\section{The model and the result}

A charge-trap cell stores electrons in a nitride layer that a tunnel oxide separates from the silicon channel. Let $z$ be the coordinate normal to the layers, with silicon at $z<-d$, oxide at $-d<z<0$ and nitride at $z>0$. A trap sits at $z=x$, so its depth $x$ is measured from the oxide--nitride interface. The model has four premises.

\begin{enumerate}
\item The electron moves along $z$ alone, with effective masses $m_s$, $m_{\mathrm{ox}}$ and $m_N$ in silicon, oxide and nitride.
\item The bands are flat and stay flat as charge leaves. Energy is measured from the nitride conduction-band edge. The band edge $U(z)$ is $+\Delta$ in the oxide, with $\Delta>0$, and $-\Phi$ in the silicon.
\item The traps are identical, independent of one another and all filled at $t=0$. Each is a delta-function well that would bind one electron at the energy $-E_T$ in an unbounded nitride.
\item The trap level lies above the silicon band edge, $0<E_T<\Phi$, and the silicon states at that energy are empty. Electrons leave by elastic tunnelling into those states. The model contains no thermal emission, no hopping between traps and no loss to the gate.
\end{enumerate}

The Hamiltonian for one trap is
\begin{equation}
H=-\frac{\hbar^2}{2}\frac{d}{dz}\frac{1}{m(z)}\frac{d}{dz}+U(z)-g\,\delta(z-x).
\label{eq:H}
\end{equation}
At the energy $-E_T$ the wave function is exponential in the nitride and the oxide and oscillates in the silicon. The two amplitude decay constants and the wave number are
\begin{equation}
\kappa_N=\frac{\sqrt{2m_NE_T}}{\hbar},\qquad
\kappa_{\mathrm{ox}}=\frac{\sqrt{2m_{\mathrm{ox}}(\Delta+E_T)}}{\hbar},\qquad
k=\frac{\sqrt{2m_s(\Phi-E_T)}}{\hbar}.
\label{eq:kappa}
\end{equation}
With them we form three velocities, $v_N=\hbar\kappa_N/m_N$, $v_{\mathrm{ox}}=\hbar\kappa_{\mathrm{ox}}/m_{\mathrm{ox}}$ and $v_s=\hbar k/m_s$.

Integrating the Schr\"odinger equation across an interface shows that $\psi'/m$ is continuous there, as is $\psi$. Hence the ratio
\begin{equation}
Y=\frac{\hbar}{m}\frac{\psi'}{\psi}
\label{eq:Y}
\end{equation}
is continuous at both interfaces. The same integration across the trap shows that $Y$ drops there by $2g/\hbar$. The normalised state of an isolated trap is $\sqrt{\kappa_N}\,e^{-\kappa_N|z-x|}$, for which $Y$ drops from $v_N$ to $-v_N$. This fixes the strength of the well as $g=\hbar v_N$.

Two attenuation factors serve as small parameters:
\begin{equation}
\eta_{\mathrm{ox}}=e^{-2\kappa_{\mathrm{ox}}d},\qquad \eta_N=e^{-2\kappa_Nx}.
\label{eq:eta}
\end{equation}
To leading order in both, the two derivations below show that the emptied region reaches the depth
\begin{equation}
x_f(t)=\frac{\ln(t/t_0)-2\kappa_{\mathrm{ox}}d}{2\kappa_N}=\lambda\ln\frac{t}{t_d},\qquad t>t_d,
\label{eq:front}
\end{equation}
where
\begin{equation}
\lambda=\frac{1}{2\kappa_N},\qquad t_d=t_0\,e^{2\kappa_{\mathrm{ox}}d}.
\label{eq:delay}
\end{equation}
We call $x_f$ the tunnelling front and $t_d$ the oxide delay. The time $t_0$ depends on neither $d$ nor $x$, and each derivation supplies its value.

\section{First derivation: transition rate and occupancy profile}

The first route splits the stack into two systems, finds the rate of transitions between them by perturbation theory, and follows the occupancy at each depth. In the trap system the oxide fills all of $z<0$. In the channel system it fills all of $z>-d$.

\subsection{The trap state}

The tail of the trap state reaches the interface at $z=0$, where it is partly reflected and partly continued into the oxide:
\begin{equation}
\psi(z)=\sqrt{\kappa_N}\,e^{-\kappa_Nx}\times
\begin{cases}
e^{\kappa_Nz}+\rho\,e^{-\kappa_Nz}, & 0<z<x,\\
(1+\rho)\,e^{\kappa_{\mathrm{ox}}z}, & z<0.
\end{cases}
\label{eq:psi}
\end{equation}
Continuity of $Y$ at $z=0$ requires $v_N(1-\rho)/(1+\rho)=v_{\mathrm{ox}}$, so that
\begin{equation}
\rho=\frac{v_N-v_{\mathrm{ox}}}{v_N+v_{\mathrm{ox}}},\qquad 1+\rho=\frac{2v_N}{v_N+v_{\mathrm{ox}}}.
\label{eq:rho}
\end{equation}
At the trap, the ratio of the reflected tail to the main term is $\rho\eta_N$. To leading order in $\eta_N$ the energy and the normalisation are therefore those of the isolated trap.

\subsection{The channel states}

Close the silicon with a hard wall at $z=-d-L_s$, where $L_s$ is a length that will go to infinity. For large $L_s$ the normalised states are
\begin{equation}
\varphi(z)=\sqrt{\frac{2}{L_s}}\times
\begin{cases}
\sin[\theta-k(z+d)], & z<-d,\\
\sin\theta\;e^{-\kappa_{\mathrm{ox}}(z+d)}, & z>-d.
\end{cases}
\label{eq:phi}
\end{equation}
Continuity of $Y$ at $z=-d$ gives $v_s\cot\theta=v_{\mathrm{ox}}$, or $\sin^2\theta=v_s^2/(v_{\mathrm{ox}}^2+v_s^2)$. The wall imposes $kL_s+\theta=n\pi$ with integer $n$, so the allowed wave numbers are spaced by $\pi/L_s$. Since $dE/dk=\hbar v_s$, the number of states per unit energy is $L_s/(\pi\hbar v_s)$. Tunnelling conserves spin, and this count refers to the spin of the trapped electron.

\subsection{The escape rate}

For two weakly overlapping states of equal energy, Bardeen's transfer matrix element is evaluated on a plane inside the barrier that they share:
\begin{equation}
M=\frac{\hbar^2}{2m_{\mathrm{ox}}}\left(\varphi\psi'-\psi\varphi'\right)=\hbar v_{\mathrm{ox}}\,\varphi\psi .
\label{eq:M}
\end{equation}
The second form uses $\psi'=\kappa_{\mathrm{ox}}\psi$ and $\varphi'=-\kappa_{\mathrm{ox}}\varphi$. The product $\varphi\psi$ is constant through the oxide, so the position of the plane drops out. Inserting \eqref{eq:psi} and \eqref{eq:phi},
\begin{equation}
M^2=\hbar^2v_{\mathrm{ox}}^2\,\frac{2}{L_s}\,\frac{v_s^2}{v_{\mathrm{ox}}^2+v_s^2}\,
\frac{4\kappa_Nv_N^2}{(v_N+v_{\mathrm{ox}})^2}\,\eta_{\mathrm{ox}}\eta_N .
\label{eq:M2}
\end{equation}
Fermi's golden rule gives the escape rate $\Gamma$ as $2\pi M^2/\hbar$ times the density of final states. The length $L_s$ cancels. With $\kappa_Nv_N=2E_T/\hbar$ the rate is
\begin{equation}
\Gamma(x)=\frac{1}{t_0}\,e^{-2\kappa_{\mathrm{ox}}d-2\kappa_Nx}=\frac{e^{-x/\lambda}}{t_d},
\label{eq:rate}
\end{equation}
with
\begin{equation}
\frac{1}{t_0}=\frac{32E_T}{\hbar}\,
\frac{v_Nv_{\mathrm{ox}}^2v_s}{(v_N+v_{\mathrm{ox}})^2\,(v_{\mathrm{ox}}^2+v_s^2)} .
\label{eq:t0}
\end{equation}

\subsection{The profile and its front}

Let $f(x,t)$ be the probability that a trap at depth $x$ is still filled. The final states are empty and nothing refills the trap, so
\begin{equation}
\frac{\partial f}{\partial t}=-\Gamma(x)f,\qquad f(x,0)=1,
\label{eq:kinetics}
\end{equation}
with the solution $f=e^{-w}$, where $w=\Gamma(x)\,t$. Because $\partial w/\partial x=-w/\lambda$, the slope and curvature of the profile are
\begin{equation}
\frac{\partial f}{\partial x}=\frac{w\,e^{-w}}{\lambda},\qquad
\frac{\partial^2f}{\partial x^2}=\frac{w(w-1)\,e^{-w}}{\lambda^2}.
\label{eq:slope}
\end{equation}
The occupancy rises with depth and is steepest at $w=1$, where $f=1/e$. We take this point as the front. Taking the logarithm of $\Gamma(x_f)\,t=1$ gives
\begin{equation}
\ln(t/t_0)-2\kappa_{\mathrm{ox}}d-2\kappa_Nx_f=0,
\label{eq:cond}
\end{equation}
which is \eqref{eq:front}. The point lies inside the nitride when $t>t_d$. From then on each tenfold increase in time moves it by
\begin{equation}
x_f(10t)-x_f(t)=\lambda\ln10=\frac{\ln10}{2\kappa_N}.
\label{eq:decade}
\end{equation}

In terms of the front, $w=e^{-(x-x_f)/\lambda}$, and the profile is
\begin{equation}
f(x,t)=\exp\left[-e^{-(x-x_f(t))/\lambda}\right].
\label{eq:profile}
\end{equation}
It depends on depth and time through $x-x_f$, so it moves without changing shape. A given occupancy $f$ is found at $x=x_f-\lambda\ln\ln(1/f)$. The rise from $f=1/10$ to $f=9/10$ therefore takes place over the fixed width
\begin{equation}
W=\lambda\ln\frac{\ln10}{\ln(10/9)} .
\label{eq:width}
\end{equation}

\section{Second derivation: complex energy and charge balance}

The second route keeps the stack in one piece. It solves the Schr\"odinger equation with a wave running away into the silicon, reads the lifetime from the resulting complex energy, and finds the emptied depth by counting the charge that has left.

\subsection{The outgoing-wave condition}

Write the unknown energy as $E=-E_Ty^2$, so that $y=1$ for the isolated trap. A hat marks a quantity evaluated with $E_T$ replaced by $E_Ty^2$ in \eqref{eq:kappa}. In particular $\hat\kappa_N=y\kappa_N$ and $\hat v_N=yv_N$. The well strength $g=\hbar v_N$ keeps its value. We carry $Y$ from the silicon to the trap, one layer at a time.

With the time factor $e^{-iEt/\hbar}$, a wave leaving towards negative $z$ is $e^{-i\hat kz}$, and so $Y=-i\hat v_s$ in the silicon. In the oxide write the solution as $e^{\hat\kappa_{\mathrm{ox}}(z+d)}+\hat b\,e^{-\hat\kappa_{\mathrm{ox}}(z+d)}$. Matching at $z=-d$ requires $\hat v_{\mathrm{ox}}(1-\hat b)/(1+\hat b)=-i\hat v_s$, which gives
\begin{equation}
\hat b=\frac{\hat v_{\mathrm{ox}}+i\hat v_s}{\hat v_{\mathrm{ox}}-i\hat v_s}.
\label{eq:b}
\end{equation}
Between the interface and the trap the solution is proportional to $e^{\hat\kappa_Nz}+\hat r\,e^{-\hat\kappa_Nz}$. Matching at $z=0$ requires
\begin{equation}
\hat v_N\,\frac{1-\hat r}{1+\hat r}=\hat v_{\mathrm{ox}}\,\frac{1-\hat b\hat\eta_{\mathrm{ox}}}{1+\hat b\hat\eta_{\mathrm{ox}}},
\label{eq:match}
\end{equation}
and solving for $\hat r$,
\begin{equation}
\hat r=\frac{\hat\rho+\hat b\hat\eta_{\mathrm{ox}}}{1+\hat\rho\,\hat b\hat\eta_{\mathrm{ox}}},\qquad
\hat\rho=\frac{\hat v_N-\hat v_{\mathrm{ox}}}{\hat v_N+\hat v_{\mathrm{ox}}}.
\label{eq:r}
\end{equation}
On the oxide side of the trap, $Y=\hat v_N(1-\hat r\hat\eta_N)/(1+\hat r\hat\eta_N)$. Beyond the trap the solution decays, and $Y=-\hat v_N$. The drop between the two is $2\hat v_N/(1+\hat r\hat\eta_N)$, and it must equal $2v_N$. The energy is therefore fixed by
\begin{equation}
y=1+\hat r\,e^{-2y\kappa_Nx}.
\label{eq:pole}
\end{equation}
No expansion has been made up to this equation.

\subsection{The lifetime}

To first order in $\eta_N$ we may set $y=1$ on the right of \eqref{eq:pole}, which removes the hats. Then $y=1+r\eta_N$ and
\begin{equation}
E=-E_T-2E_T\,r\,\eta_N .
\label{eq:E}
\end{equation}
To first order in $\eta_{\mathrm{ox}}$, equation \eqref{eq:r} becomes $r=\rho+(1-\rho^2)\,b\,\eta_{\mathrm{ox}}$. Here $\rho$ is real, so the imaginary part of the energy comes from $b$. The two factors needed are
\begin{equation}
1-\rho^2=\frac{4v_Nv_{\mathrm{ox}}}{(v_N+v_{\mathrm{ox}})^2},\qquad
\operatorname{Im}b=\frac{2v_{\mathrm{ox}}v_s}{v_{\mathrm{ox}}^2+v_s^2}.
\label{eq:factors}
\end{equation}
We identify the trapped electron with this decaying state. Its probability of remaining is $|e^{-iEt/\hbar}|^2=e^{-t/\tau}$, where the mean lifetime $\tau$ follows from
\begin{equation}
\frac1\tau=-\frac{2\operatorname{Im}E}{\hbar}
=\frac{4E_T}{\hbar}\,\frac{4v_Nv_{\mathrm{ox}}}{(v_N+v_{\mathrm{ox}})^2}\,
\frac{2v_{\mathrm{ox}}v_s}{v_{\mathrm{ox}}^2+v_s^2}\,\eta_{\mathrm{ox}}\eta_N .
\label{eq:tau}
\end{equation}
The coefficient of $\eta_{\mathrm{ox}}\eta_N$ equals $1/t_0$ of \eqref{eq:t0}. Thus $\tau=t_d\,e^{x/\lambda}$, with the same exponent and the same prefactor as in the first route.

\subsection{Counting the charge}

Let the traps have a uniform volume density $N$, and apply this lifetime law at all depths $x\ge0$. Since $dx=\lambda\,d\ln\tau$, each unit interval of $\ln\tau$ above $\ln t_d$ holds $N\lambda$ traps per unit area. The traps whose mean lifetime is shorter than $t$ therefore number $N\lambda\ln(t/t_d)$ per unit area. They are the shallowest ones and fill a slab of thickness $\lambda\ln(t/t_d)$, which is again \eqref{eq:front}.

To connect this slab with the charge actually lost, add up the current from all traps. One trap emits with probability $\tau^{-1}e^{-t/\tau}$ per unit time. With $q$ the elementary charge and $\nu=1/\tau$ as the integration variable, the magnitude of the current density is
\begin{equation}
J(t)=qN\int_0^\infty\frac{e^{-t/\tau}}{\tau}\,dx
=qN\lambda\int_0^{1/t_d}e^{-\nu t}\,d\nu
=qN\lambda\,\frac{1-e^{-t/t_d}}{t}.
\label{eq:J}
\end{equation}
Define $X(t)$ as the thickness of a fully emptied slab that accounts for the lost charge, so that $qNX=\int_0^tJ\,dt'$. With $u=t/t_d$,
\begin{equation}
X=\lambda\int_0^u\frac{1-e^{-u'}}{u'}\,du'=\lambda\left[\ln u+\gamma+E_1(u)\right].
\label{eq:X}
\end{equation}
The last step is the standard identity for the exponential integral $E_1(u)=\int_u^\infty e^{-u'}du'/u'$, and $\gamma$ is Euler's constant.

For $t\ll t_d$ the integrand in \eqref{eq:X} tends to one, so $X\simeq\lambda t/t_d$ grows linearly in time. For $t\gg t_d$ the bound $E_1(u)<e^{-u}/u$ removes the last term and leaves
\begin{equation}
X=\frac{\ln(t/t_0)-2\kappa_{\mathrm{ox}}d}{2\kappa_N}+\gamma\lambda=x_f+\gamma\lambda .
\label{eq:Xlate}
\end{equation}
For $t\gg t_d$, the charge balance thus gives the same advance of $\ln10/(2\kappa_N)$ per decade, carried by a current $J=qN\lambda/t$. The constant $\gamma\lambda$ is the distance between two markers on one moving profile: its steepest point and the sharp edge that encloses the same charge.

\section{What each route assumes}

\subsection{The first route}

The golden rule treats the coupling between the two systems to lowest order, which requires $\eta_{\mathrm{ox}}\ll1$ and a continuum of final states, $L_s\to\infty$. The trap state \eqref{eq:psi} is taken at the energy of the isolated trap. The rate equation \eqref{eq:kinetics} assumes that escape has no memory and no reverse process. This route makes no assumption about the trap density, so the profile \eqref{eq:profile} holds for any distribution of independent traps in depth.

\subsection{The second route}

The outgoing wave expresses the premise that the silicon is unbounded and sends no electron back. No splitting of the Hamiltonian and no rate equation enter. In their place, the route assumes that a single complex energy governs the survival probability. This is the premise of a narrow resonance: the width $\hbar/\tau$ is taken to be much smaller than the distances $E_T$ and $\Phi-E_T$ to the band edges. The small parameters $\eta_{\mathrm{ox}}$ and $\eta_N$ enter when \eqref{eq:pole} is expanded.

The charge count further assumes a uniform density and extends the nitride to infinite depth. For a nitride of thickness $L_N$, the inequality $1-e^{-t/\tau}\le t/\tau$ bounds the contribution to $X$ from depths beyond $L_N$ by $\lambda\,e^{-(L_N-x_f)/\lambda}$. The count therefore requires $L_N-x_f\gg\lambda$.

\subsection{What the routes share}

Both routes rest on the four premises of the model, so their agreement checks the solution and leaves those premises untested. Flat bands make the exponent linear in $x$, and a single trap energy gives all traps the same $\kappa_N$, $\kappa_{\mathrm{ox}}$ and $t_0$.

Both also drop the shift of the trap level caused by the nearby oxide. By \eqref{eq:pole} this shift is $y-1\simeq\rho\eta_N$. Differentiating $2\hat\kappa_Nx+2\hat\kappa_{\mathrm{ox}}d$ at $y=1$ shows that it changes the tunnelling exponent by
\begin{equation}
\rho\,\eta_N\left(2\kappa_Nx+2\kappa_{\mathrm{ox}}d\,\frac{E_T}{\Delta+E_T}\right).
\label{eq:shift}
\end{equation}
The rate law \eqref{eq:rate} requires this change to be small compared with one in magnitude. At the front $\eta_N=t_d/t$, so the condition is met at sufficiently late times.

The second route also gives the rate without expanding in $\eta_N$. To first order in $\eta_{\mathrm{ox}}$, equation \eqref{eq:pole} reads
\begin{equation}
G(y)\equiv y-1-\hat\rho\,\hat\eta_N=(1-\hat\rho^2)\,\hat b\,\hat\eta_{\mathrm{ox}}\hat\eta_N .
\label{eq:G}
\end{equation}
Let $y_0$ be the real root of $G$ that tends to one at large depth. Linearising about it gives $\operatorname{Im}y$ as the imaginary part of the right-hand side divided by $G'(y_0)$. Since $\operatorname{Im}E=-2E_Ty_0\operatorname{Im}y$, the rate including the level shift is
\begin{equation}
\Gamma_1(x)=\frac{4E_T\,y_0}{\hbar\,G'(y_0)}
\left[(1-\hat\rho^2)\,\hat\eta_{\mathrm{ox}}\hat\eta_N\operatorname{Im}\hat b\right]_{y=y_0}.
\label{eq:rate1}
\end{equation}
The ratio $\Gamma_1/\Gamma$ measures the effect of the dropped shift wherever the root $y_0>0$ exists.

\section{A cell with a 4 nm tunnel oxide over 10 years}

\subsection{Position of the front}

Take $d=$ 4~nm and a storage time of 10 years, each of 365.25 days. The remaining parameters are assumed, and the results belong to this model cell. The assumed energies are $E_T=$ 1.2~eV, $\Delta=$ 1.0~eV and $\Phi=$ 2.0~eV. The assumed masses $m_N$, $m_{\mathrm{ox}}$ and $m_s$ are 0.5, 0.5 and 0.2 times the free-electron mass.

Equation \eqref{eq:kappa} gives $\kappa_N=$ 3.97~nm$^{-1}$, $\kappa_{\mathrm{ox}}=$ 5.37~nm$^{-1}$ and $k=$ 2.05~nm$^{-1}$. From \eqref{eq:t0}, $t_0=$ 0.140~fs. The oxide exponent $2\kappa_{\mathrm{ox}}d=$ 43.0 stretches this to an oxide delay of $t_d=$ 655~s.

The length $\lambda$ is 0.126~nm, so the front advances by 0.290~nm per decade and has the width $W=$ 0.389~nm. The storage time lies 5.68 decades beyond the oxide delay, which places the front at $x_f=$ 1.65~nm.

Equation \eqref{eq:rate1} gives $\Gamma_1/\Gamma=$ 1.00002 at that depth and 1.04 at the depth the front reaches after one day. At the interface itself the ratio is 120. A trap at $x=0$ thus empties sooner than $t_d$ indicates, and the linear early-time form of \eqref{eq:X} is a property of the extended lifetime law. The oxide delay is to be read as the time at which the logarithmic law extrapolates to zero depth. A trap that has emptied adds the same amount to $X$ whatever its rate was, so the late-time result \eqref{eq:Xlate} does not depend on the rates of the emptied traps.

\subsection{Loss of threshold shift}

Let the nitride have thickness $L_N$ and permittivity $\epsilon_N$, and let a blocking oxide of thickness $L_B$ and permittivity $\epsilon_B$ separate it from the gate. At threshold the field at the silicon surface is fixed. By Gauss's law, a sheet of $\sigma$ electrons per unit area at depth $x$ then changes the displacement field between the sheet and the gate by $q\sigma$. It raises the threshold voltage by $q\sigma(D-x)/\epsilon_N$, where $D=L_N+L_B\epsilon_N/\epsilon_B$. Summing over depth, the fraction of the initial threshold shift that has been lost is
\begin{equation}
\ell(t)=\frac{\int_0^{L_N}(D-x)(1-f)\,dx}{L_N\,(D-L_N/2)} .
\label{eq:lossdef}
\end{equation}
The density $N$ has cancelled, so this fraction survives the limit of small stored charge, in which the charge leaves the bands flat.

For $t\gg t_d$ and $L_N-x_f\gg\lambda$, the integral of $1-f$ is $X$. For the first moment, integrate by parts and substitute $x=x_f-\lambda\ln w$:
\begin{equation}
\int_0^\infty x\,(1-f)\,dx\simeq\frac12\int_0^\infty(x_f-\lambda\ln w)^2e^{-w}\,dw
=\frac12\left(X^2+\frac{\pi^2\lambda^2}{6}\right).
\label{eq:moment}
\end{equation}
Here we used the integrals of $e^{-w}\ln w$ and $e^{-w}\ln^2w$ over positive $w$, which are $-\gamma$ and $\gamma^2+\pi^2/6$. The lost fraction becomes
\begin{equation}
\ell=\frac{DX-\tfrac12\left(X^2+\pi^2\lambda^2/6\right)}{L_N\,(D-L_N/2)} .
\label{eq:loss}
\end{equation}

Assume $L_N=$ 8~nm, $L_B=$ 6~nm and relative permittivities of 7 for the nitride and 4 for the blocking oxide. At the end of the storage time $(L_N-x_f)/\lambda=$ 50, so the condition on the nitride thickness is met. Equations \eqref{eq:front}, \eqref{eq:Xlate} and \eqref{eq:loss} give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
Time & $x_f$ (nm) & $X$ (nm) & $\ell$ (\%)\\
\hline
1 day & 0.62 & 0.69 & 10.8\\
30 days & 1.04 & 1.12 & 17.3\\
1 year & 1.36 & 1.43 & 21.9\\
10 years & 1.65 & 1.72 & 26.2\\
\hline
\end{tabular}
\end{center}

\subsection{Effect of the oxide thickness}

Because $t_0$ does not depend on $d$, equation \eqref{eq:front} gives
\begin{equation}
\frac{\partial x_f}{\partial d}=-\frac{\kappa_{\mathrm{ox}}}{\kappa_N}.
\label{eq:sens}
\end{equation}
In the model cell, each nanometre of added oxide holds the front back by 1.35~nm. After 10 years the front stands at 2.33~nm for an oxide of 3.5~nm and at 0.972~nm for one of 4.5~nm. By \eqref{eq:delay}, an added thickness of $\ln10/(2\kappa_{\mathrm{ox}})=$ 0.214~nm multiplies the oxide delay by ten. It shifts the whole curve of $x_f$ against $\log_{10}t$ by one decade and leaves its slope, $\ln10/(2\kappa_N)$, unchanged.

The plot below shows the front \eqref{eq:front} against time for oxides of 3.5, 4 and 4.5~nm, with the other parameters of the model cell held fixed and $x_f$ drawn as zero before the oxide delay. Each line leaves zero at its own $t_d$, and all three then rise by 0.290~nm per decade. For the 4~nm oxide the plot also shows the thickness $X$ of \eqref{eq:X}, which rounds off the corner at $t_d$ under the extended lifetime law and at late times runs parallel to the front, deeper by $\gamma\lambda=$ 0.073~nm.

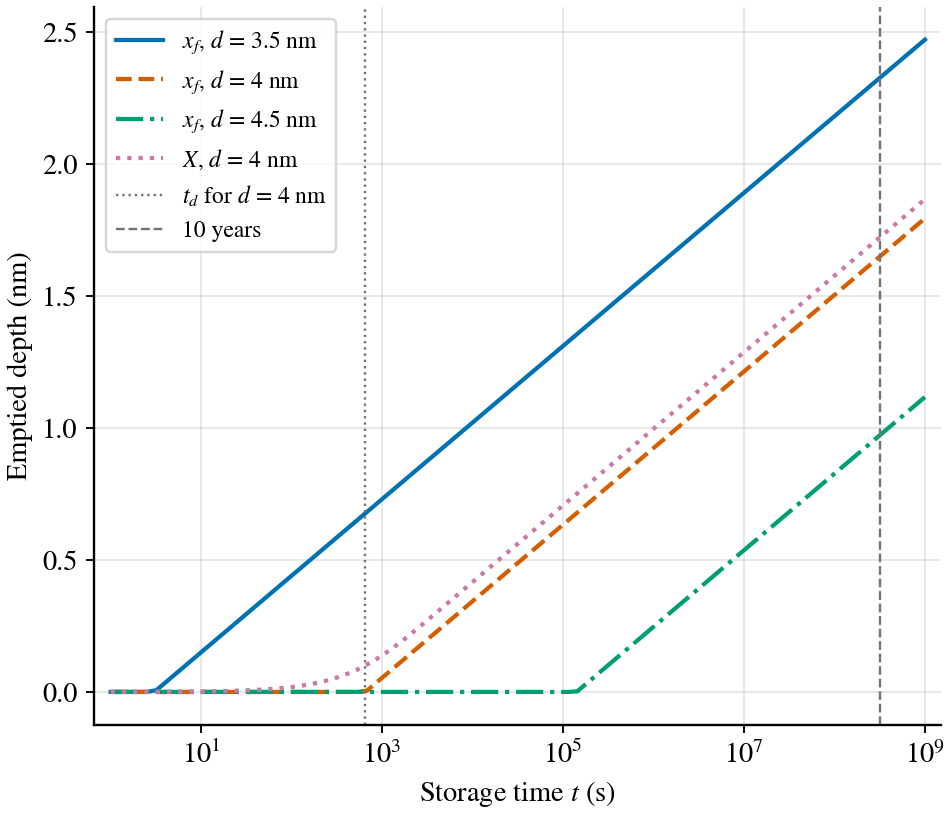

